Vacancy concentration in arsenic-doped silicon: the Boltzmann step

I want the equilibrium concentration C* of isolated vacancies, summed over charge states r, with r in units of the elementary charge (r = −1 for V⁻). The relation under examination is

C*(n)/C*(ni) = Σ K_r (n/ni)^(−r) / Σ K_r.

Here n is the electron concentration, ni its intrinsic value at the same temperature, and K_r the ratio of charged to neutral vacancies in intrinsic material, so K_0 = 1. The assumption I test is Boltzmann statistics for the electrons.

Where it enters

I take dilute vacancies in equilibrium, at fixed temperature and silicon chemical potential, with defect levels and band edges that do not move with doping. Forming a vacancy of charge r then costs a free energy that contains the term r·EF, where EF is the Fermi level. With EFi for the intrinsic Fermi level and

x = exp[(EF − EFi)/kT],

each charge state scales as C_r(EF) = C_r(EFi) x^(−r). The neutral state has r = 0 and keeps its concentration. Since C_r(EFi) = K_r C_0, the sum is

C*(n)/C*(ni) = Σ K_r x^(−r) / Σ K_r.

Electron statistics have not been used so far. They enter in the next step, which replaces x by n/ni. That replacement follows from n = Nc exp[(EF − Ec)/kT], with Ec the conduction band edge and Nc its effective density of states. This is the step I now drop.

First correction

For a parabolic band with Fermi-Dirac occupation, and η = (EF − Ec)/kT,

n/Nc = (2/√π) ∫₀^∞ √ε dε / (1 + e^(ε−η)).

For η < 0 I expand the integrand in powers of e^(η−ε). The first two terms integrate to

n/Nc = e^η − e^(2η)/√8 + …

Inverting this series gives

e^η = (n/Nc) [1 + n/(√8 Nc) + …].

The intrinsic crystal obeys the same relation with ni in place of n. Dividing the two,

x = (n/ni)(1 + δ + …), δ = (n − ni)/(√8 Nc),

where the omitted terms are of second order in the ratios of n and ni to Nc. For n > ni, δ is positive: at a given n the Fermi level lies higher than the Boltzmann relation says.

Next I need the response of the total. Differentiating the logarithm of the sum,

d ln(Σ K_r x^(−r)) / d ln x = −⟨r⟩,

where ⟨r⟩ is the mean vacancy charge, weighted with the shares w_r = K_r (n/ni)^(−r) / Σ K_s (n/ni)^(−s). To first order in δ, therefore,

C*(n)/C*(ni) = [Σ K_r (n/ni)^(−r) / Σ K_r] · (1 − ⟨r⟩δ).

A negative mean charge in n-type material raises the total above the Boltzmann result.

Size at the arsenic concentration of interest

My conditions are 1000 °C and 10²⁰ cm⁻³ of arsenic, which I take as fully ionised. For the silicon model I assume Nc = 2.5 × 10²⁰ cm⁻³ and ni = 10¹⁹ cm⁻³ at this temperature. I also assume K₊ = 0.1, K₋ = 0.5 and K₂₋ = 0.1, with no other charged states. The numbers below belong to this model.

I leave the vacancy charge out of the neutrality condition and keep Boltzmann statistics for the holes, so p = ni/x and n = N_As + ni/x. Solving this with the full Fermi-Dirac integral gives n = 1.01 × 10²⁰ cm⁻³, n/ni = 10.1 and η = −0.766. The negative η confirms that the expansion applies.

The correction parameter is δ = 0.129. In energy, kTδ = 14.1 meV is the first-order extra rise of the Fermi level. By charge state:

State | share w_r (%) | first correction −rδ (%)
V⁺ | 0.061 | −12.9
V⁰ | 6.16 | 0
V⁻ | 31.1 | 12.9
V²⁻ | 62.7 | 25.7

The mean charge is ⟨r⟩ = −1.56. The Boltzmann form gives C*(n)/C*(ni) = 9.55, and the first correction raises this by 20.1 %, to 11.5.

As a check I put the Fermi-Dirac value of x into the sum without expanding. The ratio becomes 11.7, which is 22.5 % above the Boltzmann form. The first-order term thus has the right sign and supplies 89.4 % of the full change.

The assumed K values affect the relative first correction −⟨r⟩δ through ⟨r⟩ alone, because they do not enter n or δ. With charges between −2 and +1, ⟨r⟩ stays in that interval, so for any choice of K the first correction lies between −12.9 % and 25.7 %. The upper end is reached when V²⁻ holds the whole population.

Both curves rise with K₂₋ and then level off, the first correction just below its limit 2δ and the full Fermi-Dirac change somewhat higher. They show the increase of C*(n)/C*(ni) over the Boltzmann form at 1000 °C and 10²⁰ cm⁻³ of arsenic, with K₊ = 0.1, K₋ = 0.5 and the values of Nc and ni assumed above.

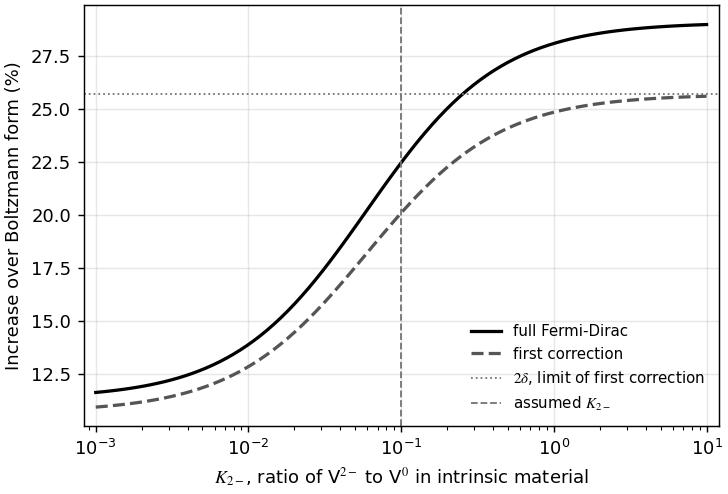

